Student: An Al₂O₃ film is etched in cycles of two steps. SF₄ turns its surface into fluoride, and trimethylaluminium (TMA) then carries fluoride away by ligand exchange. Suppose I change one thing: the SF₄ time, the capacity of the TMA step, the temperature or the SF₄ pressure. Which way does the steady etch per cycle move, and how far? Shouldn't more of either reagent etch more?

Lecturer: That depends on which step limits the cycle, so let us fix a model. Its reactions are

Al₂O₃ + 3 SF₄ → 2 AlF₃ + 3 SOF₂,
AlF₃ + 2 Al(CH₃)₃ → 3 AlF(CH₃)₂.

We take SOF₂ and AlF(CH₃)₂ to leave as gases. Purges keep the reagents apart, SF₄ removes no aluminium, and TMA neither attacks the oxide nor deposits anything. The fluoride is a flat, uniform layer whose thickness x is a continuous variable, and the oxide is thick enough to outlast the run.

In the SF₄ step the fluorinating species crosses the layer by quasi-steady diffusion. Its concentration is proportional to the SF₄ pressure p at the outer face and is zero at the oxide, where it is consumed. The flux is then proportional to p/x, and we write the growth rate as K/(2x), with K proportional to p. Integrating over a step of duration t, from a starting thickness x₀, gives

x² = x₀² + Kt. (1)

The TMA step removes the whole layer if it is thinner than a cap r, and a thickness r otherwise. The cap does not depend on the SF₄ step.

Student: Then the layer grows to √(Kt), and I remove that or r, whichever is smaller. What is left to derive?

Lecturer: That describes the first cycle on bare oxide. Any fluoride left behind slows the next fluorination. Write q = Kt, and let yₙ be the residual thickness after cycle n. The thickness xₙ after fluorination and the thickness mₙ removed obey

xₙ = √(yₙ₋₁² + q),  mₙ = min(xₙ, r),  yₙ = xₙ − mₙ. (2)

The new fluoride grown under a residual y is

g(y) = √(y² + q) − y = q/[√(y² + q) + y], (3)

which falls steadily from √q towards zero as y increases. In a steady cycle growth equals removal. If the steady residual y* is zero, the removal is √q, and this requires √q ≤ r. If y* is positive, the removal is r, so (y* + r)² = y*² + q. The squares of y* cancel and leave y* = (q − r²)/(2r), which is positive when q > r². With u = q/r², the steady removal and residual are

m = min(√(Kt), r) = r min(√u, 1),
y* = max(0, (Kt − r²)/(2r)) = (r/2) max(0, u − 1). (4)

Call u < 1 below the cap and u > 1 above it.

Student: A steady solution need not be reached. Above the cap the first cycle makes more fluoride than TMA can take. Why doesn't it pile up without limit?

Lecturer: Because g falls as it piles up. For y < y* we have g > r and the residual grows; for y > y* we have g < r and it shrinks. By (2), yₙ is a nondecreasing function of yₙ₋₁, so the sequence cannot jump across y*. It is monotonic and bounded, and it converges to the single steady solution (4). Above the cap, a small deviation from y* is multiplied in each cycle by the slope of the map at y*,

λ = y*/(y* + r) = (u − 1)/(u + 1), (5)

which lies between 0 and 1.

Student: All of that is fluoride thickness. I asked about oxide.

Lecturer: Each Al atom in the fluoride came from the oxide. The steady oxide etch per cycle is therefore e = βm, where β is the number of Al atoms per volume in the fluoride divided by that in the oxide. Take the oxide to be corundum, with 12 Al atoms in a hexagonal cell of volume (√3/2)a²c. The compiled values a = 4.7589 Å and c = 12.991 Å (Lallet 2009) give 47.1 Al atoms per nm³. For the fluoride assume 20 per nm³, so that β = 0.425.

Assume also K = 0.04 nm²/s and r = 0.3 nm at T = 500 K. Every etch figure that follows belongs to this model. The cap is reached at t = r²/K = 2.25 s, and we take one recipe on each side.

Recipe A has t = 1 s and u = 0.444. It etches 0.0849 nm per cycle and leaves no residual.

Recipe B has t = 9 s and u = 4. It etches 0.127 nm per cycle and leaves y* = 0.450 nm.

Student: First change: I double the SF₄ time. Why wouldn't the etch double?

Lecturer: Reason before calculating. In A each cycle starts bare, and the growing layer obstructs its own supply, so the etch rises as √t until it meets the cap. In B the TMA step already removes all it can, so the steady etch cannot rise. The residual must thicken until it has slowed the growth back to r per cycle.

Now calculate. Doubling t takes A to u = 0.889, still below the cap, and e rises by the factor √2 to 0.120 nm. Quadrupling t takes it to u = 1.78, above the cap, so the factor is 1.50 instead of 2. In B, doubling t leaves e unchanged and adds q/(2r) to the residual, where q is the original value. The residual becomes 1.05 nm.

Student: I object to the result for B. A longer SF₄ step on the same surface converts more oxide, by your own equation (1). Where does that oxide go?

Lecturer: Into the residual. In the first cycle after the change, (3) gives 0.510 nm of new fluoride, while TMA removes 0.3 nm. Above the cap every cycle removes r, since xₙ ≥ √q > r, so the growth in cycle n is r + yₙ − yₙ₋₁. Summing over n cycles, the oxide consumed is

Hₙ = β(nr + yₙ − y₀). (6)

The term proportional to n contains neither K nor t. Your extra oxide is the other term, which tends to β times the change in y*, here 0.255 nm for the whole run. The longer step also slows the approach to the steady cycle, because λ rises from 0.600 to 0.778.

Student: Second change: I strengthen the TMA step, so that r is multiplied by 1.2. Does A gain anything?

Lecturer: No, because its TMA step already finds less fluoride than it could remove. B should gain in proportion to r as long as it stays above the cap. To supply more fluoride in the same SF₄ time it needs a thinner barrier, so its residual should fall. Differentiating (4) above the cap gives

∂ln y*/∂ln r = −(q + r²)/(q − r²) = −1/λ. (7)

Since λ < 1, a small fractional rise in r produces a larger fractional fall in the residual. For our finite change B moves to u = 2.78, still above the cap. Its etch rises by 20 % to 0.153 nm, and its residual falls by 28.9 % to 0.320 nm. The gain ends when r reaches √q = 0.600 nm, where the residual vanishes.

Student: If A ignores a stronger TMA step, can I weaken that step for free?

Lecturer: Down to r = √q, which for A is 0.200 nm. Beyond that point the etch follows r. Halving r takes A to u = 1.78, so it loses 25 % of its etch and acquires a residual of 0.0583 nm. B starts above the cap and loses the full half.

Student: Third change: I raise the temperature by 20 K. Now both steps can respond. How can you predict anything?

Lecturer: We need a further premise. At fixed pressures and times, let K vary as exp(−E₁/kT) and r as exp(−E₂/kT), with k the Boltzmann constant, and hold β fixed. Assume E₁ = 0.6 eV and E₂ = 0.4 eV. Both K and r rise on heating, so the etch rises in both recipes. A follows √K and B follows r, so the apparent activation energy, kT² ∂ln e/∂T, is E₁/2 below the cap and E₂ above it. Our E₂ exceeds E₁/2, so B should gain the larger fraction.

The calculation multiplies K by 1.71 and r by 1.43. A moves to u = 0.372 and B to u = 3.35, so each stays on its own side of the cap. The etch rises by 30.7 % in A and by 42.9 % in B.

Student: Heating lowered u, so B moved towards the condition for a clean surface. Doesn't its residual get thinner?

Lecturer: That does not follow. The residual is r(u − 1)/2, and r rises while u − 1 falls. Write it as y* = q/(2r) − r/2. The first term has activation energy E₁ − E₂ and the second has E₂, so

kT² ∂y*/∂T = (r/2)[(E₁ − E₂)u − E₂]. (8)

Above the cap, and for E₁ > E₂, a small temperature rise thickens the residual when u exceeds E₂/(E₁ − E₂), which is 2 here. B is above that value at both temperatures, and its residual grows from 0.450 to 0.503 nm. Your sign holds for u between 1 and 2. With t = 3 s, for example, u starts at 1.33, and the same heating thins the residual from 0.0500 to 0.0247 nm.

Student: Fourth change: I lower the SF₄ pressure. Suppose the floor of a trench receives a fraction f = 0.5 of the pressure at the top. Must the floor etch more slowly?

Lecturer: Take both surfaces as locally flat, with constant pressures during the step and the same temperature and r. Since K is proportional to p, the floor has fu in place of u. A surface below the cap feels the shortage through a square root. A surface that stays above the cap compensates with a thinner residual. From (4),

e(floor)/e(top) = min(√(fu), 1)/min(√u, 1). (9)

For A the ratio is √f = 0.707. For B the floor has fu = 2, so the ratio is 1, with a residual of 0.150 nm on the floor against 0.450 nm at the top. For f < 1 the two steady etches are equal when fu ≥ 1, that is, for t ≥ r²/(fK) = 4.50 s.

Student: Equal etch per cycle is not equal depth. The two surfaces hold different amounts of fluoride.

Lecturer: Right, and (6) gives the difference. Start both from bare oxide with fu ≥ 1. The terms βnr cancel, and the lag of the oxide surface on the floor tends to

ΔH = β[y*(top) − y*(floor)] = β(1 − f)q/(2r). (10)

For B this is 0.127 nm. In A the lag is nβ(1 − √f)√q, which grows with every cycle and reaches 2.49 nm after 100 cycles. Equation (10) also shows that lengthening the SF₄ step beyond r²/(fK) increases the lag. Among the times that give equal steady etches, the shortest has the smallest limiting lag, β(1 − f)r/(2f) = 0.0637 nm.

Student: Then how do the changes compare, taken one at a time?

Lecturer: Let e₀ be the etch per cycle of the unchanged recipe. Equation (4) gives:

Change | A: e/e₀ | A: y* (nm) | B: e/e₀ | B: y* (nm)
none | 1 | 0 | 1 | 0.450
t doubled | 1.41 | 0 | 1.00 | 1.050
t quadrupled | 1.50 | 0.117 | 1.00 | 2.250
r × 1.2 | 1.00 | 0 | 1.20 | 0.320
r halved | 0.75 | 0.058 | 0.50 | 1.125
T + 20 K | 1.31 | 0 | 1.43 | 0.503
p × 0.5 | 0.71 | 0 | 1.00 | 0.150

Below the cap the steady etch varies as √(pt) and is independent of r. Above the cap it is proportional to r and independent of pt, and extra SF₄ thickens the residual. At Kt = r², raising either Kt or r alone gains no steady etch, while lowering either one reduces it.

The SF₄ time t runs along the horizontal axis of the plot, which shows the steady etch e for K = 0.04 nm²/s, r = 0.3 nm and T = 500 K, and then with r multiplied by 1.2, T raised by 20 K or p multiplied by 0.5, one change at a time. Each curve rises as √t until it meets its cap, at 2.25 s for the unchanged one, so A lies on the rising part and B on the plateau. The stronger TMA step lifts only the plateau, the lower pressure delays reaching the same plateau until 4.50 s, and heating lifts both parts.

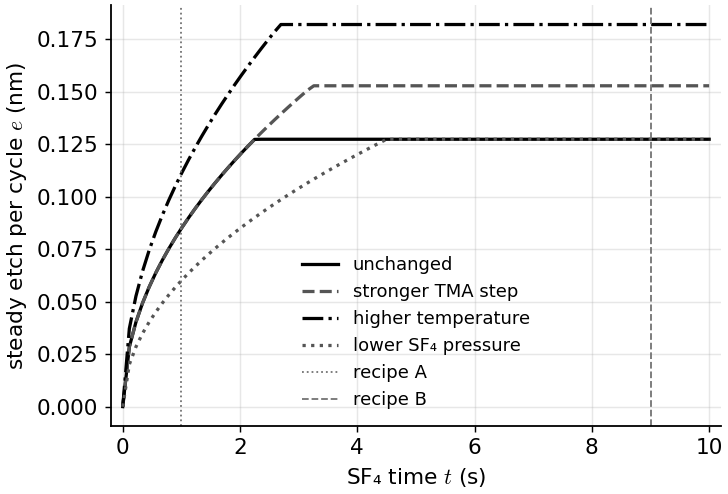

